# The projected resolvent and the resonance pole on the second sheet

## Premises

**Student:** A self-adjoint Hamiltonian has a real spectrum. I don't see how it can give a state a complex energy.

**Lecturer:** The complex energy will be a pole of the analytic continuation of one matrix element of the resolvent. We shall construct that function and extract the decay from it. Take one particle with a bounded, time-independent, self-adjoint Hamiltonian $H$, prepared at $t=0$ in a normalized state $|d\rangle$. We want the survival amplitude

$$a(t)=\langle d|e^{-iHt/\hbar}|d\rangle , \tag{1}$$

whose squared modulus is the probability of finding the particle in $|d\rangle$ at time $t$. Define the projectors $P=|d\rangle\langle d|$ and $Q=1-P$, and write

$$H=E_0P+QHQ+V,\qquad E_0=\langle d|H|d\rangle,\qquad V=PHQ+QHP .$$

**Student:** Your $V$ has no diagonal blocks. Haven't you already thrown something away?

**Lecturer:** No. Multiply $H$ on both sides by $1=P+Q$ and you get four blocks. The two diagonal ones are $E_0P$ and $QHQ$, and $V$ is the name of the other two.

The physical premise concerns $QHQ$. On the range of $Q$, let its spectrum be one continuous band $-W\le E\le W$, with the zero of energy at the band centre. Call its eigenstates $|k\rangle$ and their energies $\varepsilon_k$. The coupling is described by the spectral density

$$J(E)=\sum_k|\langle k|V|d\rangle|^2\,\delta(E-\varepsilon_k),\qquad \int_{-W}^{W}J(E)\,dE=\langle d|V^2|d\rangle\equiv v^2 , \tag{2}$$

where the sum stands for an integral over the continuum. In this convention $J$ is an energy and contains no factor $\pi$. We assume that $J$ is smooth and positive inside the band and vanishes at each edge as a positive power of the distance from it.

## Projecting the resolvent

**Lecturer:** For nonreal $z$ the resolvent $G(z)=(z-H)^{-1}$ exists, because $H$ is self-adjoint. Take the identity $(z-H)G=1$, insert $P+Q$ between the two factors, and multiply by $P$ on the right. Multiplying on the left by $P$, or by $Q$, gives

$$\begin{aligned}(z-E_0)\,PGP-PVQ\;QGP&=P,\\ (z-QHQ)\,QGP-QVP\;PGP&=0 .\end{aligned} \tag{3}$$

The operator $QHQ$ is self-adjoint too, so $z-QHQ$ can be inverted on the range of $Q$. The second equation then gives

$$QGP=(z-QHQ)^{-1}\,QVP\;PGP ,$$

and the first becomes

$$\left[z-E_0-PVQ\,(z-QHQ)^{-1}\,QVP\right]PGP=P .$$

Since $P$ has rank one, every operator enclosed between two factors $P$ is a number times $P$. Write $PGP=g(z)P$ and $PVQ(z-QHQ)^{-1}QVP=\Sigma(z)P$. Inserting the states $|k\rangle$ and using (2), we find

$$\boxed{\,g(z)=\frac{1}{z-E_0-\Sigma(z)},\qquad \Sigma(z)=\int_{-W}^{W}\frac{J(E)}{z-E}\,dE\,} \tag{4}$$

The function $\Sigma$ is the self-energy of the level.

**Student:** It is quadratic in $V$. That looks like second-order perturbation theory.

**Lecturer:** We solved (3) by elimination and expanded nothing. The self-energy stands in the denominator. At large $|z|$ you can expand $g$ in the geometric series $\sum_{n\ge0}\Sigma^n/(z-E_0)^{n+1}$, which shows that (4) contains every even order in $V$.

## The first sheet has no complex pole

**Student:** Then I set the denominator to zero, find a complex root, and have my lifetime.

**Lecturer:** Try it. Call the denominator $f(z)=z-E_0-\Sigma(z)$. Because $\operatorname{Im}(z-E)^{-1}=-\operatorname{Im}z/|z-E|^2$, equation (4) gives

$$\operatorname{Im}f(z)=\operatorname{Im}z\left[1+\int_{-W}^{W}\frac{J(E)}{|z-E|^2}\,dE\right]. \tag{5}$$

The bracket is at least one, so $f$ has no zero off the real axis. The plane with the band removed, on which (4) defines $g$, is called the first sheet. Your opening objection is correct on that sheet.

**Student:** And real zeros outside the band?

**Lecturer:** They would be real poles of $g$, that is, bound states. On the real axis outside the band, $f$ is real and

$$f'(E)=1+\int_{-W}^{W}\frac{J(E')}{(E-E')^2}\,dE'>0 .$$

Also $f\to\pm\infty$ as $E\to\pm\infty$, and the values $f(\pm W)$ are finite because $J$ vanishes as a power at the edges. There is therefore no zero outside the band or at its edges if

$$f(-W)<0<f(W). \tag{6}$$

We adopt (6) as a premise.

## The amplitude as an integral over the band

**Student:** Now $g$ has no poles at all. Where does the time dependence come from?

**Lecturer:** From its jump across the band. The Sokhotski–Plemelj formula, $1/(x\pm i0)=\mathcal P(1/x)\mp i\pi\delta(x)$, with $\mathcal P$ the principal value, applies because $J$ is smooth. For $|E|<W$ it gives

$$\Sigma(E\pm i0)=\Delta(E)\mp i\pi J(E),\qquad \Delta(E)=\mathcal P\!\int_{-W}^{W}\frac{J(E')}{E-E'}\,dE' . \tag{7}$$

The band is thus a cut of $\Sigma$ and of $g$. For a bounded $H$, Cauchy's formula turns (1) into

$$a(t)=\frac{1}{2\pi i}\oint g(z)\,e^{-izt/\hbar}\,dz ,$$

with a counterclockwise contour around the spectrum. We may shrink the contour onto the cut, since $g$ is analytic elsewhere. It also stays bounded there: inside the band $f$ has the imaginary part $\pm\pi J\ne0$, and at the edges (6) holds. The lower side of the cut is traversed from left to right and the upper side from right to left, so

$$a(t)=\int_{-W}^{W}\rho(E)\,e^{-iEt/\hbar}\,dE , \tag{8}$$

$$\rho(E)=\frac{g(E-i0)-g(E+i0)}{2\pi i}=\frac{J(E)}{[E-E_0-\Delta(E)]^2+\pi^2J(E)^2}.$$

This $\rho$ is the energy distribution of the initial state. It is nonnegative, and $a(0)=1$ shows that its integral is one.

## Continuing through the cut

**Student:** Equation (8) is the complete answer, and every energy in it is real. Why go further?

**Lecturer:** To separate an exponential from it. For $t>0$ the modulus of $e^{-izt/\hbar}$ is $e^{t\operatorname{Im}z/\hbar}$, which decreases as we go down into the lower half-plane. We therefore want to push the path downward, and for that both terms of $\rho$ must be continued. The term $g(E-i0)$ is already the boundary value of a function analytic below the axis. The term $g(E+i0)$ has to be carried through the cut from above.

This needs a further premise: $J(E)$ extends to a function $J(z)$ that is analytic in the strip $|\operatorname{Re}z|<W$ and continuous up to its sides. In the lower half of that strip define

$$\boxed{\,\Sigma_{\rm II}(z)=\Sigma(z)-2\pi i\,J(z)\,} \tag{9}$$

**Student:** Why that sign, and why $2\pi$ when (7) has $\pi$?

**Lecturer:** We have to cancel the whole jump between the two sides. Approach the axis from below and use (7):

$$\Sigma_{\rm II}(E-i0)=\Delta+i\pi J-2\pi iJ=\Delta-i\pi J=\Sigma(E+i0).$$

So $\Sigma$ above the axis and $\Sigma_{\rm II}$ below it are analytic on their own sides and join continuously along the open band. By Morera's theorem they form one analytic function, and by the identity theorem this continuation is unique. The region reached in this way belongs to the second sheet. On it we write $f_{\rm II}=z-E_0-\Sigma_{\rm II}$ and $g_{\rm II}=1/f_{\rm II}$.

**Student:** But (5) has just ruled out complex zeros.

**Lecturer:** It ruled them out for $f$. The function $f_{\rm II}=f+2\pi iJ$ has an extra term, which can cancel the negative imaginary part of $f$. Below the axis $g_{\rm II}$ differs from $\langle d|G(z)|d\rangle$, so a pole of $g_{\rm II}$ is no eigenvalue of $H$ and does not conflict with self-adjointness.

Suppose $f_{\rm II}$ has a simple zero at $z_p=E_R-i\Gamma/2$, with $E_R$ real and $\Gamma>0$. Near it, $f_{\rm II}(z)=[1-\Sigma_{\rm II}'(z_p)](z-z_p)+O((z-z_p)^2)$. The position of the pole and the residue $Z$ of $g_{\rm II}$ are therefore given by

$$\boxed{\,z_p=E_0+\Sigma_{\rm II}(z_p),\qquad Z=\frac{1}{1-\Sigma_{\rm II}'(z_p)}\,} \tag{10}$$

## Pole term and cut integral

**Lecturer:** Our last premise is that $z_p$ lies inside the lower half-strip, that $f_{\rm II}$ has no other zero there or on its sides, and that $g_{\rm II}$ stays bounded as $\operatorname{Im}z\to-\infty$. We shall verify all three statements for a specific band. The continuation of $\rho$ into the half-strip is

$$\rho(z)=\frac{g(z)-g_{\rm II}(z)}{2\pi i}=\frac{J(z)}{f(z)\,f_{\rm II}(z)} , \tag{11}$$

where the second form follows from $f_{\rm II}-f=2\pi iJ$. Its residue at $z_p$ is $-Z/(2\pi i)$.

Integrate $\rho(z)e^{-izt/\hbar}$ around the rectangle with corners $-W$, $W$, $W-iY$ and $-W-iY$, in that order, with $Y>\Gamma/2$. The sense is clockwise, so the residue theorem gives

$$-2\pi i\left(-\frac{Z}{2\pi i}\right)e^{-iz_pt/\hbar}=Z\,e^{-iz_pt/\hbar}.$$

The top side is $a(t)$, by (8). The bottom side carries the factor $e^{-Yt/\hbar}$ and vanishes as $Y\to\infty$ for $t>0$. On the vertical sides put $z=\pm W-iy$, so that $dz=-i\,dy$; the right side runs downward and the left side upward. Moving these two integrals to the other side of the equation gives, for $t>0$,

$$\boxed{\,a(t)=Z\,e^{-iz_pt/\hbar}+a_{\rm cut}(t)\,} \tag{12}$$

with

$$a_{\rm cut}(t)=i\int_0^\infty\left[e^{-iWt/\hbar}\rho(W-iy)-e^{iWt/\hbar}\rho(-W-iy)\right]e^{-yt/\hbar}\,dy . \tag{13}$$

The squared modulus of the pole term is $|Z|^2e^{-\Gamma t/\hbar}$, which defines the lifetime $\tau=\hbar/\Gamma$.

**Student:** The cut was on the real axis. Why do you call two vertical integrals a cut integral?

**Lecturer:** Continue $g$ straight down from the upper half-plane. Through the band you arrive at $g_{\rm II}$, and outside the band you arrive at $g$. The resulting function jumps along the two vertical half-lines, and the difference $g-g_{\rm II}$ is $2\pi i\rho$. The cut now hangs down from the band edges and leaves the pole uncovered.

**Student:** Can't I drop it and keep the exponential?

**Lecturer:** Test that at short times. Since $a(t)$ is continuous and $a(0)=1$, equation (12) requires $a_{\rm cut}(0^+)=1-Z$. Next expand (1), using $\langle d|H^2|d\rangle=E_0^2+v^2$:

$$a(t)=1-\frac{iE_0t}{\hbar}-\frac{(E_0^2+v^2)t^2}{2\hbar^2}+O(t^3),\qquad |a(t)|^2=1-\frac{v^2t^2}{\hbar^2}+O(t^3).$$

The probability starts at one with zero slope. The pole term alone starts at $|Z|^2$ with slope $-|Z|^2\Gamma/\hbar$. The cut integral is needed to correct both.

## The semi-elliptic band

**Student:** You have assumed a good deal about $f_{\rm II}$. Show me a band for which it is true.

**Lecturer:** Take

$$J(E)=\frac{\lambda}{\pi}\sqrt{W^2-E^2},\qquad \lambda=\frac{2v^2}{W^2}. \tag{14}$$

The semicircle has area $\pi W^2/2$, so the normalization (2) holds. The continuation is $J(z)=\lambda r(z)/\pi$, where $r(z)=\sqrt{W^2-z^2}$ is the principal root. It is analytic in the strip and continuous up to its sides.

In (4) substitute $E=W\cos\theta$ and use $W^2\sin^2\theta=(z^2-W^2\cos^2\theta)-(z^2-W^2)$:

$$\Sigma(z)=\frac{\lambda}{\pi}\int_0^\pi\left[z+W\cos\theta-\frac{z^2-W^2}{z-W\cos\theta}\right]d\theta .$$

For real $z>W$ we have $\int_0^\pi d\theta/(z-W\cos\theta)=\pi/s(z)$, with $s(z)=\sqrt{z-W}\sqrt{z+W}$. With principal roots, both sides are analytic off the band, so the formula holds on the whole first sheet. Hence

$$\Sigma(z)=\lambda\,[z-s(z)]. \tag{15}$$

Now $s^2=-r^2$. On the imaginary axis $r$ is positive, while $s$ behaves as $z$ far from the origin. This fixes $s=ir$ in the upper half-plane and $s=-ir$ in the lower one. Comparison with (7) gives $\Delta(E)=\lambda E$, and below the axis (15) and (9) give

$$\Sigma(z)=\lambda\,[z+ir(z)],\qquad \Sigma_{\rm II}(z)=\lambda\,[z-ir(z)]. \tag{16}$$

The two sheets differ in the sign of the root. The product of the denominators is therefore a polynomial:

$$\begin{aligned}f f_{\rm II}&=[(1-\lambda)z-E_0]^2+\lambda^2(W^2-z^2)\\&=(1-2\lambda)z^2-2(1-\lambda)E_0z+E_0^2+\lambda^2W^2 .\end{aligned} \tag{17}$$

Restrict the parameters to

$$0<\lambda<\frac12,\qquad |E_0|<\frac{1-2\lambda}{1-\lambda}\,W . \tag{18}$$

Because $(1-\lambda)^2>1-2\lambda$, these conditions imply $|E_0|<\sqrt{1-2\lambda}\,W<(1-\lambda)W$. Since $f(\pm W)=\pm(1-\lambda)W-E_0$, premise (6) holds. Moreover

$$\kappa=\sqrt{(1-2\lambda)W^2-E_0^2}$$

is real and positive. The discriminant of (17) is $-4\lambda^2\kappa^2$, so its roots are a complex-conjugate pair. The lower one is

$$z_p=\frac{(1-\lambda)E_0-i\lambda\kappa}{1-2\lambda},\qquad E_R=\frac{1-\lambda}{1-2\lambda}\,E_0,\qquad \Gamma=\frac{2\lambda\kappa}{1-2\lambda}. \tag{19}$$

**Student:** Forming that product amounts to squaring the pole equation. How do you know the root isn't spurious?

**Lecturer:** At $z_p$ one of the two factors must vanish, and (5) says that it cannot be $f$. So $z_p$ is a zero of $f_{\rm II}$. It is simple, and there is no other below the axis, because the second root of the quadratic lies above. Condition (18) gives $|E_R|<W$, so the pole is inside the half-strip. Far below the axis $r$ behaves as $iz$, so $f_{\rm II}$ behaves as $(1-2\lambda)z$ and $g_{\rm II}$ tends to zero. Every premise of (12) is now verified.

For the residue, solve $f_{\rm II}(z_p)=(1-\lambda)z_p-E_0+i\lambda r(z_p)=0$ for the root and insert (19):

$$r(z_p)=\frac{(1-\lambda)\kappa+i\lambda E_0}{1-2\lambda}.$$

With $r'=-z/r$, equation (16) gives

$$1-\Sigma_{\rm II}'(z_p)=\frac{(1-\lambda)\,r(z_p)-i\lambda z_p}{r(z_p)}=\frac{\kappa}{r(z_p)} .$$

In the last step the terms in $E_0$ cancel, and $(1-\lambda)^2-\lambda^2=1-2\lambda$ removes the denominator. Therefore

$$Z=\frac{1-\lambda+i\lambda E_0/\kappa}{1-2\lambda}. \tag{20}$$

**Student:** Its real part exceeds one. How can the resonance have more than the whole probability?

**Lecturer:** $Z$ is a complex residue and is no probability. The two terms of (12) interfere, and their sum obeys $|a(t)|\le\int\rho\,dE=1$ by (8).

**Student:** And where is the golden rule?

**Lecturer:** Expand (19) in $\lambda$ at fixed $E_0$ and $W$:

$$\Gamma=2\lambda\sqrt{W^2-E_0^2}+O(\lambda^2)=2\pi J(E_0)+O(\lambda^2),\qquad E_R=E_0+\Delta(E_0)+O(\lambda^2).$$

The golden-rule width $2\pi J(E_0)$ is the first term of the expansion of the pole's width.

## Long times

**Student:** At least the exponential must take over if I wait long enough.

**Lecturer:** Look at (13). At large $t$ the factor $e^{-yt/\hbar}$ confines the integral to small $y$. There $W^2-(\pm W-iy)^2=\pm2iWy+y^2$, so (11) and (17) give

$$\rho(\pm W-iy)=\frac{\lambda}{\pi}\,\frac{\sqrt{2Wy}\;e^{\pm i\pi/4}}{b_\pm^2}\,[1+O(y)],\qquad b_\pm=(1-\lambda)W\mp E_0 .$$

Since $\rho$ is bounded on both half-lines, Watson's lemma lets us integrate this expansion term by term. With $\int_0^\infty\sqrt y\,e^{-yt/\hbar}dy=\tfrac12\sqrt\pi\,(\hbar/t)^{3/2}$ we obtain

$$a_{\rm cut}(t)=\lambda\sqrt{\frac{W}{2\pi}}\left(\frac{\hbar}{t}\right)^{3/2}\left[\frac{e^{-i(Wt/\hbar-3\pi/4)}}{b_+^2}+\frac{e^{i(Wt/\hbar-3\pi/4)}}{b_-^2}\right]+O(t^{-5/2}). \tag{21}$$

A power outlasts an exponential, so the band edges control the late decay, and the envelope of $|a|^2$ falls as $t^{-3}$. We define the crossover time $t_*$ as the later of the times at which the modulus of the pole term equals the upper envelope of the leading term in (21):

$$|Z|\,e^{-\Gamma t_*/2\hbar}=\lambda\sqrt{\frac{W}{2\pi}}\left(\frac{\hbar}{t_*}\right)^{3/2}\left(\frac1{b_+^2}+\frac1{b_-^2}\right). \tag{22}$$

## A model of the CO 2π* level on Cu

**Student:** So the exponential fails at both ends. Give me numbers that show it working in between.

**Lecturer:** Let $|d\rangle$ be one $2\pi^*$ orbital of a CO molecule held fixed on a Cu surface. Represent the metal by the band (14), and let a single electron move in the otherwise empty level and band. Assume a half-width $W$ = 5 eV, a level $E_0$ = 2 eV above the band centre, and a coupling $v$ = 1 eV. These are assumed parameters, so the results belong to the model.

They give $\lambda$ = 0.0800. The bound on $|E_0|$ in (18) is 4.57 eV, so that condition is met. With $\kappa$ = 4.12 eV, equations (19) and (20) yield:

- the resonance energy $E_R$ = 2.19 eV, which lies 0.190 eV above the bare level;
- the width $\Gamma$ = 0.785 eV, larger than the golden-rule value of 0.733 eV;
- the lifetime $\tau$ = 0.838 fs;
- the residue, with $\operatorname{Re}Z$ = 1.095, $\operatorname{Im}Z$ = 0.0462 and $|Z|^2$ = 1.20.

We can compute the survival probability in two independent ways: from the pole and the cut integral, (12) and (13), and from the integral (8) over real energies.

| $t$ (fs) | Pole term alone, $\lvert Z\rvert^2e^{-\Gamma t/\hbar}$ | $\lvert a\rvert^2$ from (12) and (13) | $\lvert a\rvert^2$ from (8) |
|---|---|---|---|
| 1 | 0.364 | 0.365 | 0.365 |
| 5 | 0.00308 | 0.00313 | 0.00313 |
| 20 | 5.20 × 10⁻¹¹ | 3.23 × 10⁻⁹ | 3.23 × 10⁻⁹ |

**Student:** The last two columns agree. The pole term alone is within five percent of them at the first two times, but at the third it is too small by more than a factor of ten.

**Lecturer:** The third time lies beyond the crossover. Equation (22) gives $t_*$ = 15.5 fs, or 18.5 lifetimes. By then the squared modulus of the pole term has fallen to 1.1 × 10⁻⁸, and the decay of the model level passes from the exponential set by the second-sheet pole to the power law set by the band edges.

The squared modulus of the pole term, a straight line on a logarithmic scale, drops below the $t^{-3}$ curve at $t_*$. That curve is the squared upper envelope of the leading term in (21), so it leaves out the beats between the two band edges; both are drawn for $W$ = 5 eV, $E_0$ = 2 eV and $v$ = 1 eV. The points are the full $|a|^2$ from the table: those at 1 and 5 fs follow the exponential, while the one at 20 fs lies far above it and just under the envelope.

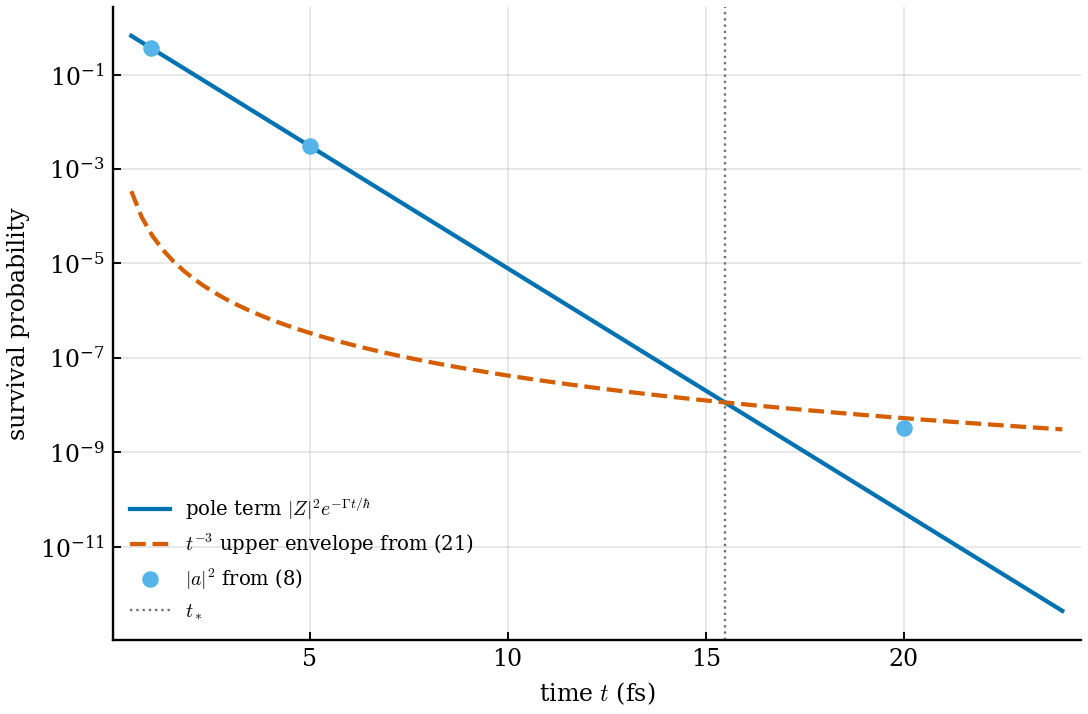

